# Kohn–Sham inversion for a two-electron singlet

A Kohn–Sham calculation takes a potential and returns an electron density. Inversion takes the density and returns the potential. For two electrons in one orbital the inversion has a closed form, which Problems 1 to 3 derive. Problems 4 to 7 build a two-exponent model density for Li⁺, invert it and locate its errors.

**Conventions.** We use Hartree atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$. Energies are in hartree ($E_h$ = 27.211 eV) and lengths in bohr ($a_0$ = 0.0529 nm). Every potential is the potential energy of an electron, so attractive potentials are negative. Two nonrelativistic electrons, a distance $r_{12}$ apart, move around a fixed point charge $Z>1$:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+v_{\rm ext}(r_1)+v_{\rm ext}(r_2)+\frac1{r_{12}},\qquad v_{\rm ext}(r)=-\frac Zr .$$

The ground state is taken to be a bound spin singlet. Its density $n(r)$ is spherical, positive, smooth for $r>0$ and normalised to two electrons. A prime means $d/dr$, and a spherical function has $\nabla^2f=f''+2f'/r$.

The same $H$ describes a model donor of charge $Z$ that binds two electrons in one isotropic parabolic band of effective mass $m^*$, in a medium of relative permittivity $K$. The units are then $a_0Km_e/m^*$ for length and $E_hm^*/(m_eK^2)$ for energy, because this choice removes $m^*$ and $K$ from the kinetic and Coulomb terms. Problems 1 to 5 hold for that donor model too.

## Problem 1. From the density to the potential

Two noninteracting electrons of opposite spin occupy the lowest orbital of a local potential $v_s$. Find the $v_s$ that produces a given density $n$. Under what condition does $v_s-v_{\rm ext}$ stay finite at the nucleus?

**Solution.** The lowest orbital $\phi$ of a local potential can be chosen real and positive. Double occupation means $n=2\phi^2$, so $\phi=\sqrt{n/2}$. The orbital obeys the Kohn–Sham equation

$$-\tfrac12\nabla^2\phi+v_s\phi=\varepsilon\phi .$$

Dividing by $\phi$ cancels the factor $1/\sqrt2$ and gives

$$v_s=\varepsilon+\frac{\nabla^2\sqrt n}{2\sqrt n}. \tag{1}$$

The density fixes everything on the right except the eigenvalue $\varepsilon$. The potential is therefore unique up to an additive constant.

To confirm that $\phi$ is the lowest state of this potential, write any other orbital as $\psi=\eta\phi$. Integration by parts, together with (1), gives

$$\int\left[\tfrac12|\nabla\psi|^2+(v_s-\varepsilon)|\psi|^2\right]d^3r=\tfrac12\int\phi^2|\nabla\eta|^2\,d^3r\ge0 ,$$

so no state lies below $\varepsilon$.

For a spherical density, define the local decay rate

$$u(r)=-\frac{\phi'}{\phi}=-\frac{n'}{2n}.$$

Then $\phi'=-u\phi$ and $\phi''=(u^2-u')\phi$, and (1) becomes

$$v_s=\varepsilon+\frac{u^2-u'}{2}-\frac ur . \tag{2}$$

Let $u$ have a continuous derivative at the origin. The singular part of (2) is then $-u(0)/r$, and it cancels against $v_{\rm ext}$ if and only if

$$u(0)=Z . \tag{3}$$

This is Kato's cusp condition.

## Problem 2. Separating exchange from correlation

Kohn–Sham theory splits the potential as $v_s=v_{\rm ext}+v_H+v_{xc}$, with $v_{xc}=v_x+v_c$. The Hartree potential and energy are

$$v_H(\mathbf r_1)=\int\frac{n(\mathbf r_2)}{r_{12}}\,d^3r_2,\qquad E_H=\tfrac12\int n\,v_H\,d^3r .$$

The exchange energy $E_x$ is the electron repulsion in the Kohn–Sham determinant minus $E_H$, and $v_x=\delta E_x/\delta n$. Find $v_x$ and the correlation potential $v_c$.

**Solution.** The spatial part of the determinant is $\phi(\mathbf r_1)\phi(\mathbf r_2)$. Since $\phi^2=n/2$, its repulsion energy is

$$J=\frac14\iint\frac{n(\mathbf r_1)\,n(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2=\tfrac12E_H .$$

Hence $E_x=J-E_H=-E_H/2$ for every two-electron singlet density. A density change $\delta n$ changes $E_H$ by $\int v_H\,\delta n\,d^3r$. At fixed electron number this determines $v_x$ up to a constant, which we choose so that $v_x$ vanishes at infinity:

$$v_x=-\tfrac12v_H . \tag{4}$$

The Hartree potential contains the charge of both electrons. Exchange removes one half of it, which is the repulsion of an electron by its own charge cloud. What remains of $v_s$ is correlation:

$$v_c=v_s-v_{\rm ext}-\tfrac12v_H . \tag{5}$$

For a spherical density, Gauss's law reduces the Hartree potential to two radial integrals,

$$v_H(r)=\frac{4\pi}{r}\int_0^r n(s)\,s^2\,ds+4\pi\int_r^\infty n(s)\,s\,ds . \tag{6}$$

If $n$ decays exponentially, (6) gives $rv_H\to2$ and therefore $rv_x\to-1$ at large $r$.

Equation (5) presumes that $n$ is the interacting ground-state density in $v_{\rm ext}$. For a trial density the same subtraction defines a *residual potential*, written $\tilde v_c$, and we set $\tilde v_{xc}=v_x+\tilde v_c$. Suppose the trial density is the interacting ground-state density of some other external potential $\bar v$. Then $v_s=\bar v+v_H/2+v_c$, and

$$\tilde v_c=v_c+(\bar v-v_{\rm ext}).$$

The residual potential thus contains correlation plus the error of the trial density, expressed as an error in the external potential.

## Problem 3. The constant and the tail

Let $\Psi$ be the normalised spatial ground state of $H$, with energy $E$. Let $\chi$ be the normalised ground state of the one-electron ion, with energy $E_+=-Z^2/2$. The ionisation energy is $I=E_+-E>0$. Adopt two premises:

- When one electron is far away, the other is left in $\chi$. That is, $\Psi\to f(r_1)\chi(r_2)$ as $r_1\to\infty$, and $n\to2f^2$.
- At large $r$, both $f$ and $\sqrt n$ equal $r^\beta e^{-\kappa r}$ times a series in $1/r$ that starts with a nonzero constant and may be differentiated term by term.

Find $\kappa$, $\beta$, the eigenvalue $\varepsilon$ for which $v_s$ vanishes at infinity, and the tail of $v_{xc}$.

**Solution.** Multiply $H\Psi=E\Psi$ by $\chi(r_2)$ and integrate over the second electron. Its kinetic and nuclear terms give $E_+$. For a distant first electron, $1/r_{12}=1/r_1+O(r_1^{-2})$ over the region that $\chi$ occupies. The result is

$$-\tfrac12\nabla^2f+\left[-\frac{Z-1}{r}+O(r^{-2})\right]f=-If . \tag{7}$$

The distant electron sees the nucleus screened by one unit of charge.

By the second premise, $f$ and $\sqrt n$ both have the decay rate $u=\kappa-\beta/r+O(r^{-2})$. For either function, the ratio $\nabla^2f/(2f)$ or $\nabla^2\sqrt n/(2\sqrt n)$ is therefore

$$\frac{u^2-u'}{2}-\frac ur=\frac{\kappa^2}{2}-\frac{\kappa(\beta+1)}{r}+O(r^{-2}). \tag{8}$$

Equation (7) requires this to equal $I-(Z-1)/r+O(r^{-2})$. Matching the constant and the $1/r$ term gives

$$\kappa=\sqrt{2I},\qquad \beta=\frac{Z-1}{\kappa}-1 . \tag{9}$$

Inserting (8) and (9) in (2) gives $v_s=\varepsilon+I-(Z-1)/r+O(r^{-2})$. This vanishes at infinity when

$$\varepsilon=-I . \tag{10}$$

Subtracting the nuclear and Hartree potentials then leaves

$$r\,v_{xc}\to-(Z-1)+Z-2=-1 . \tag{11}$$

So $v_{xc}$ tends to $-1/r$. Exchange supplies this whole tail, and $rv_c\to0$.

Equations (1), (4), (5) and (10) complete the inversion. They use two separate features of the distant density: the exponent $\kappa$ sets the eigenvalue, and the product $\kappa(\beta+1)$ sets the Coulomb tail.

## Problem 4. One exponent and a bound on the ionisation energy

Take $n=2\rho_\zeta$, where $\rho_\zeta=(\zeta^3/\pi)e^{-2\zeta r}$ is a cloud holding one electron. Invert this density. Then use the same orbital to find a lower bound on $I$.

**Solution.** Inserting $\rho_\zeta$ in (6) and integrating by parts gives the potential of one cloud,

$$g_\zeta(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r},\qquad g_\zeta(0)=\zeta . \tag{12}$$

Thus $v_H=2g_\zeta$ and $v_x=-g_\zeta$. The decay rate is the constant $u=\zeta$, so (2) gives $v_s=-\zeta/r$ with $\varepsilon=-\zeta^2/2$. The residual potential is

$$\tilde v_c=\frac{Z-\zeta}{r}-g_\zeta .$$

It is finite at the nucleus for $\zeta=Z$, whereas $r\tilde v_c\to0$ requires $\zeta=Z-1$. One exponent cannot meet both conditions.

For the bound, put both electrons in the orbital $\sqrt{\rho_\zeta}$. Each has kinetic energy $\zeta^2/2$ and nuclear energy $-Z\zeta$. Their repulsion is

$$J=\int\rho_\zeta\,g_\zeta\,d^3r=\zeta\left(1-\tfrac14-\tfrac18\right)=\tfrac58\zeta .$$

The expectation value of $H$ is $\zeta^2-2Z\zeta+5\zeta/8$. Its minimum lies at $\zeta_0=Z-5/16$ and equals $-\zeta_0^2$. The variational principle gives $E\le-\zeta_0^2$, and so

$$I\ge I_0=\left(Z-\tfrac5{16}\right)^2-\frac{Z^2}{2}. \tag{13}$$

## Problem 5. Two exponents

Invert the density

$$n=2\left[w\rho_a+(1-w)\rho_b\right],\qquad a>Z>b>0, \tag{14}$$

with the weight $w$ chosen to satisfy the cusp condition. Find the residual potential, its value at the nucleus and its tail.

**Solution.** The density holds two electrons for any $w$. Let $p(r)=2w\rho_a/n$ be the local share of the compact component. Differentiating (14) gives

$$u=b+(a-b)\,p,\qquad \frac{p}{1-p}=\frac{wa^3}{(1-w)b^3}\,e^{-2(a-b)r}.$$

The cusp condition (3) requires $p(0)=(Z-b)/(a-b)$, so $p/(1-p)$ equals $(Z-b)/(a-Z)$ at the origin. Solving for the weight yields

$$w=\frac{b^3(Z-b)}{b^3(Z-b)+a^3(a-Z)}, \tag{15}$$

which lies between 0 and 1. The decay rate becomes

$$u(r)=b+\frac{(a-b)(Z-b)}{(Z-b)+(a-Z)\,e^{2(a-b)r}}. \tag{16}$$

It falls from $Z$ at the nucleus to $b$ far away. The logarithmic derivative of $p/(1-p)$ gives $p'=-2(a-b)\,p(1-p)$, and hence

$$u'=-2(a-u)(u-b).$$

Insert this in (2). Since $u\to b$, the potential vanishes at infinity for $\varepsilon=-b^2/2$, and

$$v_s=\frac{u^2-b^2}{2}+(a-u)(u-b)-\frac ur . \tag{17}$$

The Hartree potential is linear in the density, so (4), (5) and (12) give

$$v_x=-wg_a-(1-w)g_b,\qquad \tilde v_c=v_s+\frac Zr+v_x . \tag{18}$$

At the nucleus, $(Z-u)/r$ tends to $-u'(0)=2(a-Z)(Z-b)$. Adding the other terms gives

$$\tilde v_c(0)=\frac{Z^2-b^2}{2}+3(a-Z)(Z-b)-wa-(1-w)b . \tag{19}$$

At large $r$, the difference $u-b$ decays exponentially, so $rv_s\to-b$ and

$$r\,\tilde v_c\to Z-1-b,\qquad r\,\tilde v_{xc}\to Z-2-b . \tag{20}$$

This agrees with the tail (11) if and only if $b=Z-1$. The reason is that the density (14) has $\beta=0$, and (9) allows that value just when $\kappa=Z-1$.

## Problem 6. The potentials of a model Li⁺ ion

Take $Z$ = 3. Assume that the ionisation energy of the model equals the bound $I_0$, and assume an inner exponent $a$ = 3.5 bohr⁻¹. Fix $b$ and $w$, and evaluate the potentials. The results belong to this model density.

**Solution.** Equation (13) gives $I_0$ = 2.723 hartree, or 74.1 eV. To satisfy (10) we set $\varepsilon=-b^2/2=-I_0$, which gives $b$ = 2.334 bohr⁻¹. Equation (15) then gives $w$ = 0.283.

At the nucleus the density is 13.5 bohr⁻³. The exchange potential there is $v_x(0)=-wa-(1-w)b$ = -2.664 hartree, and (19) gives $\tilde v_c(0)$ = 0.113 hartree, or 3.1 eV.

Equations (16) to (18) give the following values, all in atomic units. The Hartree potential is $-2v_x$.

| $r$ | $u$ | $v_s$ | $v_x$ | $\tilde v_c$ | $r\tilde v_{xc}$ |
|---|---|---|---|---|---|
| 0.1 | 2.933 | -27.408 | -2.558 | 0.034 | -0.252 |
| 0.5 | 2.676 | -4.212 | -1.652 | 0.136 | -0.758 |
| 1 | 2.467 | -2.009 | -0.976 | 0.015 | -0.961 |
| 2 | 2.348 | -1.124 | -0.500 | -0.123 | -1.246 |
| 4 | 2.334 | -0.583 | -0.250 | -0.083 | -1.332 |

By (20), the last column tends to -1.334 instead of $-1$. Exchange contributes $-1$, and the excess of -0.334 sits in $r\tilde v_c$. Problem 3 showed that $rv_c\to0$ for the ground-state density, so this excess is an error of the trial density.

## Problem 7. Error analysis for Li⁺

(a) Change the assumed inner exponent to 3.4 bohr⁻¹, keeping $b$ and the cusp condition. Compare the changes in the density, in $v_x(0)$ and in $\tilde v_c(0)$.

(b) Can any density of the form (14) have both the eigenvalue $-I$ of Li⁺ and the tail $-1/r$?

(c) Modify the density of Problem 6 so that it has this tail and keeps its cusp and eigenvalue.

**Solution.** (a) The new weight from (15) is 0.350. The two densities cross at $r$ = 0.58 bohr. Integrating their difference up to that radius shows that 0.023 electrons have moved inward, which is 1.2 percent of the total charge. The exchange potential at the nucleus becomes -2.707 hartree, a change of 1.6 percent.

The residual potential at the nucleus goes from 0.113 to -0.130 hartree and so changes sign. Equation (19) shows why. In Problem 6 its first two terms, which come from derivatives of the density, add up to 2.777 hartree, and they nearly cancel $v_x(0)$. The new exponent lowers their sum to 2.577 hartree, a shift larger than the original remainder. Normalisation, cusp and eigenvalue together therefore do not fix the sign of $\tilde v_c(0)$.

(b) No. By (20), the tail $-1/r$ requires $b=Z-1=2$, and then $-\varepsilon=b^2/2=2$ hartree. The bound (13) puts $I$ at or above 2.723 hartree, so $\varepsilon=-I$ fails. Conversely, the choice $b=\sqrt{2I}$ makes the limit of $r\tilde v_{xc}$ equal to $1-\sqrt{2I}$, which is at or below -1.334. Neither limit depends on $a$ or $w$, so refitting these parameters cannot remove the conflict.

(c) The missing ingredient is the power of $r$ in (9). With $\kappa=b$ it is $\beta=2/b-1$ = −0.143. For any length $\ell>0$, define

$$\hat n=C\,n(r)\left(1+\frac{r^2}{\ell^2}\right)^{\beta},$$

where $C$ normalises $\hat n$ to two electrons. Its decay rate is

$$\hat u=u-\frac{\beta r}{\ell^2+r^2}.$$

The added term vanishes at the nucleus, so the cusp condition still holds. At large $r$ we have $\hat u=b-\beta/r+O(r^{-3})$, and (8) applies with $\kappa=b$. The eigenvalue remains $-b^2/2=-I_0$, while the tail becomes $rv_s\to-b(\beta+1)=-2$. Subtracting the nuclear potential $-3/r$ and the Hartree tail $2/r$ gives

$$r\,\tilde v_{xc}\to-2+3-2=-1 .$$

The modified Li⁺ model has a finite residual potential at the nucleus, the eigenvalue $\varepsilon$ = −74.1 eV and the exchange-correlation tail $-1/r$.

The distance $r$ from the nucleus runs along the horizontal axis of the plot, which compares $r\tilde v_{xc}$ for $n$ and $\hat n$, each with its own Hartree potential, at $Z$ = 3, $a$ = 3.5 bohr⁻¹, $b$ = 2.334 bohr⁻¹ and $\ell=1$ bohr. For the two-exponent density, exchange alone levels off at $-1$, but the residual potential carries $r\tilde v_{xc}$ on to -1.334. The curve for the modified density approaches $-1$, as (11) requires.

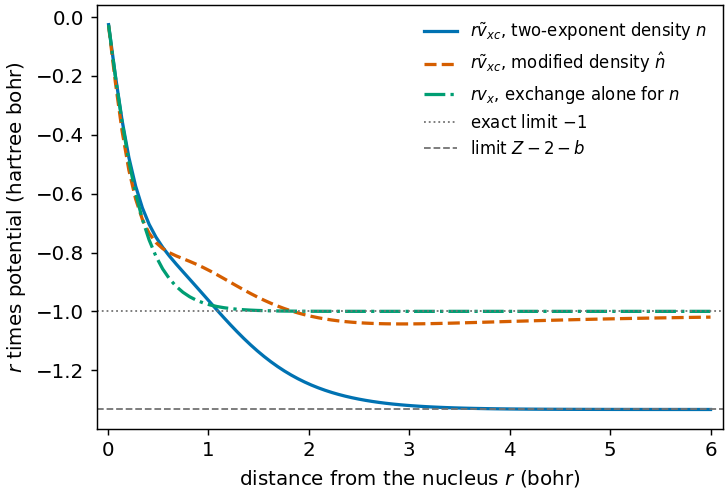

